## Barrier height and mean free path from substrate hot-electron injection

**Student:** The exercise describes a model test transistor with a p-type substrate, uniformly doped to $N$ = 1 × 10¹⁶ cm⁻³, and an assumed relative permittivity of 12. Electrons are fed into its depletion layer from the substrate side. $P$ is the current injected into the storage layer divided by the electron current arriving at the interface. The readings, made up for the exercise, are taken at a surface potential $V_s$ of 12 V and around it:

| Reading $i$ | Surface potential $V_i$ (V) | $P_i$ |
|---|---|---|
| 1 | 8 | 3.79 × 10⁻¹¹ |
| 2 | 12 | 4.98 × 10⁻⁹ |
| 3 | 16 | 6.93 × 10⁻⁸ |
| 4 | 10 | 6.87 × 10⁻¹⁰ |

Each $y_i=\ln P_i$ has an independent error of standard deviation $\sigma$ = 0.01, and the voltages are taken as error-free. I am to find a barrier height, a mean free path and a launch distance. How can a current ratio contain a length?

**Lecturer:** Through the shape of the potential. Let $x$ be the depth below the interface, $q$ the elementary charge, $\varepsilon$ the permittivity, and $V_s$ the whole potential drop across the depletion layer. We use the depletion approximation and give the inversion layer zero thickness. Poisson's equation $\psi''=qN/\varepsilon$, with $\psi=\psi'=0$ at the depletion edge $x=W$, gives

$$\psi(x)=V_s\left(1-\frac{x}{W}\right)^2,\qquad W=\sqrt{\frac{2\varepsilon V_s}{qN}}.$$

An electron that starts at rest at depth $x$ and flies without collision arrives with kinetic energy $q[V_s-\psi(x)]$, which grows with $x$. Let $B$ be the barrier height above the conduction-band edge at the interface. Equating the two energies gives the smallest launch distance that suffices:

$$d=W\left[1-\sqrt{1-\frac{B}{qV_s}}\right],\qquad qV_s>B.\tag{1}$$

**Student:** But the electrons enter at $W$ and scatter on their way. Nobody launches them at $d$.

**Lecturer:** The collisions launch them. Take these premises. Electrons enter at rest, move along the normal, and create no further carriers. They collide with probability $dx/L$ in each path element, with a constant mean free path $L$, and each collision removes all their kinetic energy. Of those arriving with at least $B$, a fraction $A$ is injected; of the others, none. The parameters $A$, $B$ and $L$ do not depend on $V_s$.

The last collision then lies at depth $x$ with probability density $e^{-x/L}/L$, and with probability $e^{-W/L}$ there is no collision at all. Adding all the successful cases gives

$$P=A\left[\int_d^W \frac{e^{-x/L}}{L}\,dx+e^{-W/L}\right]=A\,e^{-d/L}.\tag{2}$$

**Student:** Then I plot $\ln P$ against $d$ and read off the slope.

**Lecturer:** You cannot draw that axis yet, because $d$ contains the unknown $B$. Put $b=B/q$ and $c=\sqrt{2\varepsilon/(qN)}$. Equations (1) and (2) become

$$d_i=c\,g_i,\qquad g_i=\sqrt{V_i}-\sqrt{V_i-b},\qquad y_i=\ln A-\frac{c}{L}\,g_i.$$

Use the first three readings and keep the fourth aside. Differences remove $A$, and their ratio removes $c/L$:

$$r\equiv\frac{y_2-y_1}{y_3-y_2}=\frac{g_1-g_2}{g_2-g_3}\equiv R(b).\tag{3}$$

The left side comes from the data, and the right side has one unknown.

**Student:** That equation is nonlinear. It could have several roots.

**Lecturer:** Define $u_i=\sqrt{V_i-b}$ and $h_i=\partial g_i/\partial b=1/(2u_i)$. For our equally spaced $V_1<V_2<V_3$ and for $0<b<V_1$,

$$\rho(b)\equiv\frac{h_1-h_2}{h_2-h_3}=\frac{u_3}{u_1}\,\frac{1+u_3/u_2}{1+u_1/u_2}.$$

As $b$ rises, $u_3/u_1$ and $u_3/u_2$ rise while $u_1/u_2$ falls, so $\rho$ rises. Every $g_i$ vanishes at $b=0$, so $R(b)$ is the average of $\rho$ from 0 to $b$ with the positive weight $h_2-h_3$. Hence $R<\rho$, and

$$R'(b)=\frac{h_2-h_3}{g_2-g_3}\,(\rho-R)>0.$$

There is at most one root. Once you have it, the rest follows from

$$L=c\,\frac{g_1-g_3}{y_3-y_1},\qquad \ln A=y_2+\frac{c\,g_2}{L}.\tag{4}$$

**Student:** The data give $r$ = 1.853, and the root is $B$ = 3.14 eV. That is below $qV_1$, so all readings satisfy the condition in (1). Then $L$ = 10.2 nm and $A$ = 0.19. At 12 V the depletion width is 1262 nm and the launch distance is 178 nm, or 17.4 mean free paths. With readings good to 1 percent, I would quote the same accuracy for all of these.

**Lecturer:** Carry the errors through first. We work to first order in the $\delta y_i$. Differentiating (3) gives

$$R'\,\delta b=\delta r=\frac{-\delta y_1+(1+r)\,\delta y_2-r\,\delta y_3}{y_3-y_2}.$$

Collect the three errors in a vector $\delta\mathbf y$. Then

$$\delta b=\boldsymbol\beta\cdot\delta\mathbf y,\qquad \boldsymbol\beta=\frac{(-1,\;1+r,\;-r)}{(y_3-y_2)\,R'}.$$

Differentiating (4) gives $\delta L/L=\boldsymbol\lambda\cdot\delta\mathbf y$ and $\delta\ln A=\boldsymbol\alpha\cdot\delta\mathbf y$, with

$$\boldsymbol\lambda=\frac{\gamma}{b}\,\boldsymbol\beta+\frac{(1,\;0,\;-1)}{y_3-y_1},\qquad \gamma=b\,\frac{h_1-h_3}{g_1-g_3},\tag{5}$$

$$\boldsymbol\alpha=(0,\;1,\;0)+\frac{d_2}{L}\left(\frac{h_2}{g_2}\,\boldsymbol\beta-\boldsymbol\lambda\right).$$

The launch distance changes by $\delta d_2=c\,h_2\,\delta b$. Variances of independent errors add, so each standard deviation is $\sigma$ times the length of the corresponding vector. With $R'$ = 0.0807 V⁻¹ we get:

| Quantity | Inferred value | Standard deviation |
|---|---|---|
| $B$ (eV) | 3.14 | 0.17 |
| $L$ (nm) | 10.2 | 0.7 |
| $\ln A$ | -1.68 | 0.21 |
| $d$ at 12 V (nm) | 178 | 10 |

**Student:** That is 7.0 percent on $L$. A slope taken over a factor of 1800 in current should do far better.

**Lecturer:** It would if $B$ were known independently. The term in $\boldsymbol\beta$ would then drop out of (5), leaving a relative error of $\sqrt2\,\sigma/(y_3-y_1)$, which is 0.19 percent.

The trouble lies in separating $B$ from $L$. For $b\ll V_s$ we have $g\to b/(2\sqrt{V_s})$, so in that limit $P$ depends on the two through $B/L$ alone: a higher barrier and a proportionally longer free path give the same current. What separates them is the departure of $g$ from that limit. Their correlation coefficient here is $\boldsymbol\beta\cdot\boldsymbol\lambda/(|\boldsymbol\beta||\boldsymbol\lambda|)$ = 0.9996. Equation (5) also shows what is well determined. With $\gamma$ held at its value of 1.31, the combination $L/b^{\gamma}$ keeps the error of 0.19 percent.

**Student:** With that much amplification, why should I trust first order?

**Lecturer:** Test it. Move $r$ up and down by its standard deviation, 0.013, and solve (3) again without linearising. The barrier rises by 0.163 eV or falls by 0.171 eV. Both shifts are close to the first-order value of 0.167 eV.

The plot below shows $R(b)$ for the readings at 8, 12 and 16 V, with its tangent at the root $b$ = 3.14 V and horizontal lines one standard deviation above and below the measured $r$. The curve rises so slowly that an error of 0.7 percent in $r$ becomes 5 percent in $b$. Between the two lines, however, it hardly departs from its tangent, which is why first order suffices.

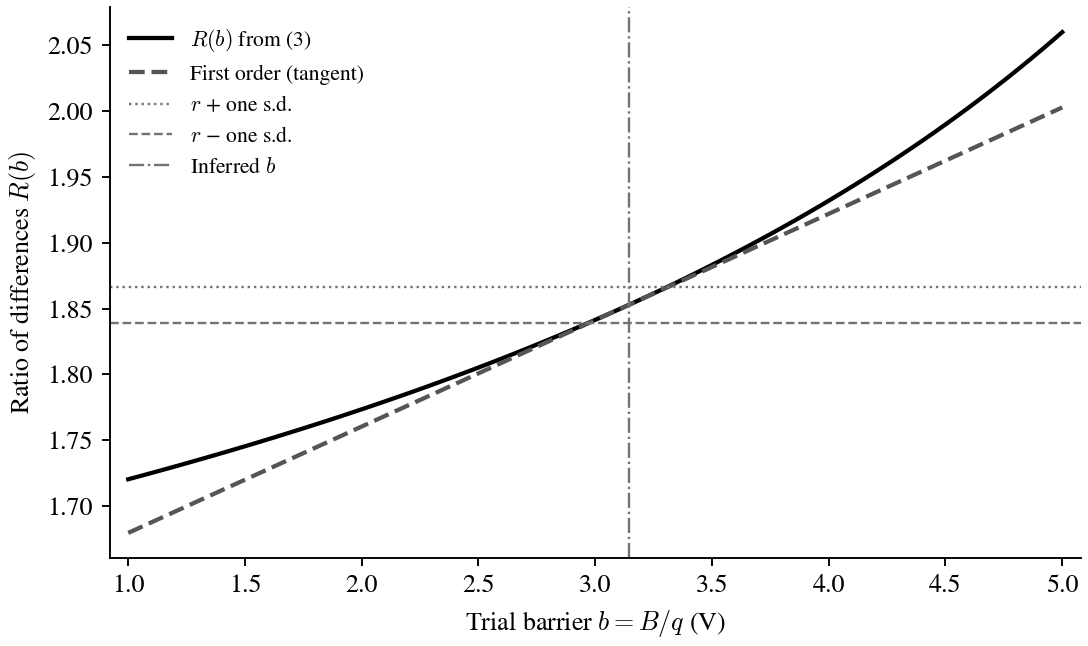

**Student:** And if the current ratio is miscalibrated, or the doping is wrong?

**Lecturer:** A common gain factor shifts all the $y_i$ equally. The components of $\boldsymbol\beta$ and of $\boldsymbol\lambda$ sum to zero and those of $\boldsymbol\alpha$ sum to one, so the whole error goes into $A$.

The doping enters through $c$, which cancels from (3) and from the ratio $c/L$ fixed by (4). It therefore leaves $B$ and $A$ unchanged, while $L$ and $d$ scale as $N^{-1/2}$:

$$\frac{\delta L}{L}=\frac{\delta d}{d}=-\frac12\,\frac{\delta N}{N}.$$

An independent doping uncertainty of 10 percent contributes 5 percent. Added in quadrature, it raises the error of $L$ to 8.6 percent.

**Student:** I still fitted three parameters to three readings. A perfect match was no test of the model.

**Lecturer:** That is why we kept the fourth. At 10 V, equations (1) and (2) predict $P$ = 6.82 × 10⁻¹⁰, against the reading of 6.87 × 10⁻¹⁰. The error of the predicted logarithm is $\boldsymbol\omega\cdot\delta\mathbf y$, where

$$\boldsymbol\omega=\boldsymbol\alpha-\frac{d_4}{L}\left(\frac{h_4}{g_4}\,\boldsymbol\beta-\boldsymbol\lambda\right).$$

The fourth reading has its own independent error, so the difference of the two logarithms has standard deviation $\sigma\sqrt{1+|\boldsymbol\omega|^2}$ = 0.015. The actual difference, reading minus prediction, is 0.0078, within one standard deviation. The correlated errors of $A$, $B$ and $L$ largely cancel in $\boldsymbol\omega$, so the model predicts this current with a smaller relative error than that of any of its three parameters.